Dear colleague,

When you share a fixed number of sheets between the n and p tiers of a stacked inverter, the split that minimises the sum of the rise and fall delays is set by the square root of the drive ratio. The split that makes the two delays equal is set by the drive ratio itself. I derive both below as a worked problem for an eight-sheet stack, and then find the best split in whole sheets.

## The problem

A model complementary stacked inverter has $N_n$ sheets in its n tier and $N_p$ sheets in its p tier. All sheets have the same width, and the total $N=N_n+N_p$ is fixed. Please take the following premises.

1. The sheets of a tier conduct in parallel. The drive of one sheet is the magnitude of its current with the full supply voltage $V_{DD}$ across both gate–source and drain–source. It is $k_n$ for an n sheet and $k_p$ for a p sheet, whatever the sheet's position and whatever the split.
2. The input switches as a step between $0$ and $V_{DD}$. The tier that is switched off carries no current.
3. A conducting sheet carries its full drive as long as the magnitude of its drain–source voltage is at least $V_{DD}/2$. Part (e) relaxes this premise.
4. All capacitance at the output is one constant load $C$ to ground, which is the same for every split.
5. The output starts at a supply rail. The fall delay $t_f$ and the rise delay $t_r$ run from the input step to the moment at which the output crosses $V_{DD}/2$.

The data are listed below. The three assumed values are parameters of the model, and the delays computed from them are the model's.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Total number of sheets | $N$ | 8 | given |
| Drive ratio | $r=k_n/k_p$ | 4 | given |
| Drive of one n sheet | $k_n$ | 40 µA | assumed |
| Load | $C$ | 1.2 fF | assumed |
| Supply voltage | $V_{DD}$ | 0.8 V | assumed |

**(a)** Express $t_f$ and $t_r$ in terms of the split.

**(b)** Treating the sheet counts as continuous, find the split that minimises $S=t_f+t_r$, and the least sum.

**(c)** Find the split that makes the delays equal, and compare its sum with the least one.

**(d)** Find the best split in whole sheets, and the range of $r$ over which it stays best.

**(e)** Let the current of a sheet depend on its drain–source voltage. Find what takes the place of $r$.

**(f)** As made-up readings, suppose that a stack with four sheets in each tier gives you $t_f=$ 3.2 ps and $t_r=$ 13.1 ps, and that each true delay lies within 5 % of its reading. Decide whether these readings settle the best split.

## (a) The two delays

After a rising input step, the n tier discharges the load from $V_{DD}$. After a falling step, the p tier charges it from zero. Up to the half-supply crossing, charge conservation at the output gives, for the two cases,

$$C\,\frac{dV_{\rm out}}{dt}=-N_nk_n,\qquad C\,\frac{dV_{\rm out}}{dt}=+N_pk_p .$$

In either case a constant current has to move the charge

$$Q=\tfrac12\,CV_{DD}=\tfrac12\times 1.2\ \mathrm{fF}\times 0.8\ \mathrm{V}= 0.480\ \mathrm{fC}.$$

The delays are therefore

$$t_f=\frac{Q}{N_nk_n}=\frac{\tau}{N_n},\qquad t_r=\frac{Q}{N_pk_p}=\frac{r\,\tau}{N_p},\qquad \tau\equiv\frac{Q}{k_n}. \tag{1}$$

Here $\tau$ is the fall delay that a single n sheet would give. Since one femtocoulomb per microampere is one nanosecond,

$$\tau= 0.480\ \mathrm{fC}\,/\,( 40\ \mu\mathrm{A})= 12\ \mathrm{ps}.$$

A single p sheet has the drive $k_p=k_n/r=$ 10 µA and would give a rise delay $r\tau=$ 48 ps. The quantity to be minimised is

$$S=\tau\left(\frac{1}{N_n}+\frac{r}{N_p}\right),\qquad N_n+N_p=N. \tag{2}$$

The load and the supply enter through the common factor $\tau$. They set the size of the delays, while the best split is determined by $r$ and $N$.

## (b) The least sum

Put $N_p=N-N_n$ in equation (2) and differentiate with respect to $N_n$:

$$\frac{dS}{dN_n}=\tau\left(-\frac{1}{N_n^2}+\frac{r}{N_p^2}\right),\qquad \frac{d^2S}{dN_n^2}=2\tau\left(\frac{1}{N_n^3}+\frac{r}{N_p^3}\right).$$

The second derivative is positive throughout $0<N_n<N$, and $S$ diverges at both ends of this interval. There is thus a single stationary point, and it is the global minimum. Setting the first derivative to zero gives $N_p^2=rN_n^2$, that is,

$$\boxed{\ \frac{N_p}{N_n}=\sqrt r=\sqrt{\frac{k_n}{k_p}}\ } \tag{3}$$

With the fixed total, and then with equation (2), this yields

$$N_n=\frac{N}{1+\sqrt r},\qquad N_p=\frac{N\sqrt r}{1+\sqrt r},\qquad S_{\min}=\frac{\tau}{N}\left(1+\sqrt r\right)^2. \tag{4}$$

For your stack $\sqrt r=2$, so $N_n=$ 2.67 and $N_p=$ 5.33. Equation (1) gives $t_f=$ 4.50 ps and $t_r=$ 9 ps, and their sum is $S_{\min}=$ 13.5 ps.

The delays at this optimum are unequal: their ratio is $t_r/t_f=rN_n/N_p=\sqrt r$. To see why, note from equation (1) that adding a small amount $\delta$ to a tier of $N_i$ sheets shortens its delay $t_i$ by $t_i\,\delta/N_i$ to first order. Moving sheets between the tiers stops paying when the gain on one side matches the loss on the other, which means

$$\frac{t_f}{N_n}=\frac{t_r}{N_p}.$$

The optimum thus equalises the delay divided by the sheet count, which here is 1.69 ps per sheet in both tiers. The tier with more sheets is left with the longer delay.

## (c) Equal delays

By equation (1), $t_f=t_r$ requires equal tier currents, $N_nk_n=N_pk_p$. Hence

$$\frac{N_p}{N_n}=r,\qquad N_n=\frac{N}{1+r},\qquad S_{\rm eq}=\frac{2\tau}{N}\,(1+r). \tag{5}$$

For your stack this means $N_n=$ 1.60 and $N_p=$ 6.40. Each delay is 7.50 ps, and the sum is $S_{\rm eq}=$ 15 ps.

To compare any two splits, write $y=N_p/N_n$, so that $N_n=N/(1+y)$ and $N_p=Ny/(1+y)$. Equation (2) becomes

$$S(y)=\frac{\tau}{N}\left(1+r+y+\frac{r}{y}\right)=S_{\min}+\frac{\tau}{N}\left(\sqrt y-\sqrt{\frac{r}{y}}\right)^2. \tag{6}$$

The square vanishes at $y=\sqrt r$, which confirms equation (3). Equation (6) is also unchanged when $y$ is replaced by $r/y$. The even split, $y=1$, and the equal-delay split, $y=r$, therefore have the same sum, and the optimum lies at their geometric mean. If you move sheets from the even split until the delays match, you pass through the minimum and end with the sum you started from.

Replacing $y$ by $r/y$ is a reflection on a logarithmic axis, as you can see in the plot of the sum and the two delays against $y$ for $N=$ 8, $r=$ 4 and $\tau=$ 12 ps. The sum is symmetric about its minimum of 13.5 ps at $y=$ 2, and it meets the horizontal line $S_{\rm eq}=$ 15 ps both at the even split and at $y=$ 4, where the two delays cross. The points mark the splits in whole sheets that lie in this range, which part (d) compares.

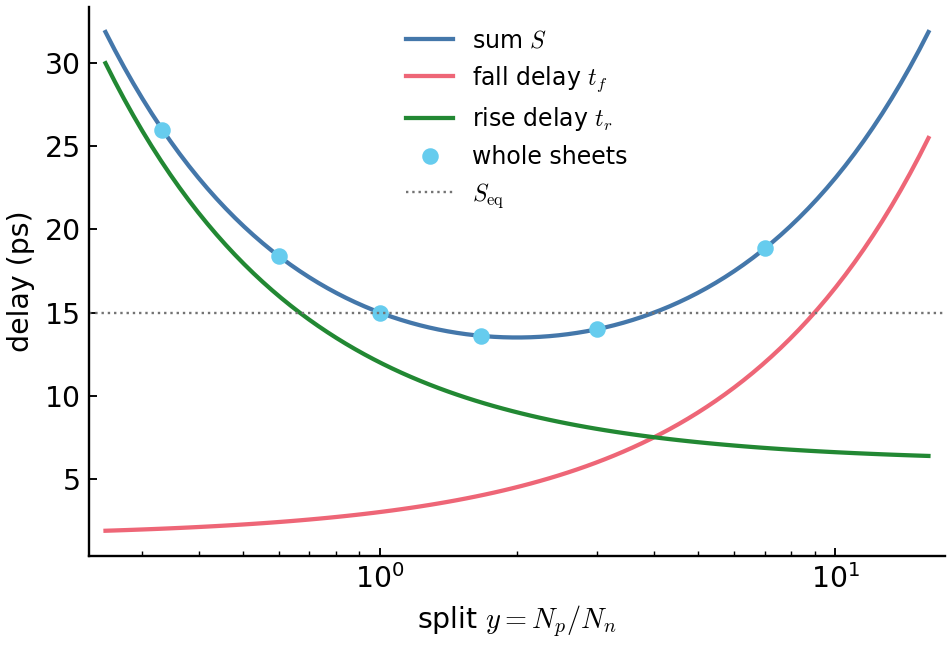

Using $2(1+r)=(\sqrt r+1)^2+(\sqrt r-1)^2$, the cost of equal delays is

$$\frac{S_{\rm eq}}{S_{\min}}=1+\left(\frac{\sqrt r-1}{\sqrt r+1}\right)^2. \tag{7}$$

This exceeds one for every $r\neq1$. With your drive ratio the excess is 11.1 %.

The equal-delay split solves a different minimisation. As $N_n$ grows, $t_f$ falls and $t_r$ rises. The longer of the two is $t_f$ before they cross and $t_r$ afterwards, so the longer delay is least at the crossing. Equation (5) thus minimises $\max(t_f,t_r)$, whereas equation (4) minimises $t_f+t_r$.

## (d) Whole sheets

Neither split found so far is a pair of whole numbers. With at least one sheet in each tier there are seven possibilities, and equation (1) gives these delays.

| $N_n$ | $N_p$ | $t_f$ (ps) | $t_r$ (ps) | $S$ (ps) |
|---|---|---|---|---|
| 1 | 7 | 12.00 | 6.86 | 18.86 |
| 2 | 6 | 6.00 | 8.00 | 14.00 |
| 3 | 5 | 4.00 | 9.60 | 13.60 |
| 4 | 4 | 3.00 | 12.00 | 15.00 |
| 5 | 3 | 2.40 | 16.00 | 18.40 |
| 6 | 2 | 2.00 | 24.00 | 26.00 |
| 7 | 1 | 1.71 | 48.00 | 49.71 |

The least sum belongs to **three n sheets and five p sheets**, with $S=$ 13.6 ps. It lies 0.74 % above the continuous minimum and 9.3 % below the sum for the even split.

The longer delay is least for two n sheets and six p sheets. Choosing that split shortens the longer delay from 9.60 ps to 8 ps and raises the sum by 2.9 %. The two aims thus select different stacks even in whole sheets.

To find how far $r$ may move before the choice changes, let $S_m$ be the sum with $m$ sheets in the n tier. Moving one more sheet from the p tier to the n tier, for $1\le m\le N-2$, changes it by

$$S_{m+1}-S_m=\tau\left[\frac{r}{(N-m)(N-m-1)}-\frac{1}{m(m+1)}\right].$$

The move lowers the sum when $r$ is below the threshold

$$r_m=\frac{(N-m)(N-m-1)}{m(m+1)}, \tag{8}$$

and raises it when $r$ is above. As $m$ grows, the numerator falls and the denominator rises, so the thresholds decrease. If $r_m<r<r_{m-1}$, every move up to $m$ lowers the sum and every later move raises it, which makes $m$ the unique best count. For eight sheets,

$$r_2=\frac{6\cdot5}{2\cdot3}=5,\qquad r_3=\frac{5\cdot4}{3\cdot4}=\frac53 .$$

Three n sheets and five p sheets are therefore the unique best split for

$$\frac53<r<5. \tag{9}$$

At the lower end this split ties with four and four, and at the upper end with two and six.

Please use equation (8) to choose the whole number, since rounding equation (4) can select the wrong one. The continuous $N_n$ drops below $5/2$ once $r$ exceeds 4.84. Between that value and $5$, rounding gives two n sheets, although equation (9) shows that three are better.

## (e) A current that depends on the drain voltage

Let $u$ be the magnitude of the drain–source voltage of the conducting tier, divided by $V_{DD}$. Replace premise 3 by a sheet current $k_if_i(u)$, where $i$ stands for n or p. The shape $f_i$ is continuous and positive for $1/2\le u\le1$, does not depend on the split, and has $f_i(1)=1$.

In both transitions $u$ falls from $1$ to $1/2$ and obeys $CV_{DD}\,du/dt=-N_ik_if_i(u)$. Separating the variables gives the delay

$$t_i=g_i\,\frac{Q}{N_ik_i},\qquad g_i=2\int_{1/2}^{1}\frac{du}{f_i(u)} .$$

This has the form of equation (1), with $\tau$ replaced by $g_n\tau$ and $r$ replaced by

$$r_{\rm eff}=\frac{g_p}{g_n}\,\frac{k_n}{k_p}. \tag{10}$$

Equations (2) to (9) carry over with these replacements. If the two types share one shape, then $g_p=g_n$ and the best ratio remains $\sqrt{k_n/k_p}$.

For an example with unequal shapes, assume $f_n=1$ and $f_p=u(2-u)$. Then $g_n=1$, and partial fractions give

$$g_p=\int_{1/2}^{1}\left(\frac1u+\frac{1}{2-u}\right)du=\ln 3 .$$

The effective ratio is $r_{\rm eff}=r\ln3=$ 4.39. It lies inside the interval (9), so three n sheets and five p sheets remain best.

## (f) Choosing the split from your readings

Dividing the rise delay by the fall delay removes the load and the supply:

$$r_{\rm eff}=\frac{N_p\,t_r}{N_n\,t_f}. \tag{11}$$

One stack of known split thus gives you the ratio that you need, without separate knowledge of the drives or the shapes. With four sheets in each tier, the readings give

$$r_{\rm read}= 13.1\ \mathrm{ps}\,/\,( 3.2\ \mathrm{ps})= 4.09 .$$

Let $\varepsilon$ be the relative bound on each delay. The ratio is largest when $t_r$ is at its upper limit and $t_f$ at its lower limit, and smallest in the opposite case:

$$r_{\rm read}\,\frac{1-\varepsilon}{1+\varepsilon}\le r_{\rm eff}\le r_{\rm read}\,\frac{1+\varepsilon}{1-\varepsilon}.$$

For $\varepsilon=$ 5 % the limits are 3.70 and 4.52, both inside the interval (9). The upper limit reaches $5$ at $\varepsilon=(5-r_{\rm read})/(5+r_{\rm read})$, which is 9.97 %. The lower limit reaches $5/3$ at $\varepsilon=(r_{\rm read}-5/3)/(r_{\rm read}+5/3)$, which is 42.1 %. The first of these is the tighter condition.

Your readings therefore settle the choice as long as each delay is known to better than 9.97 %. Under the stated premises, the stack with the least sum of rise and fall delays has three sheets in the n tier and five in the p tier.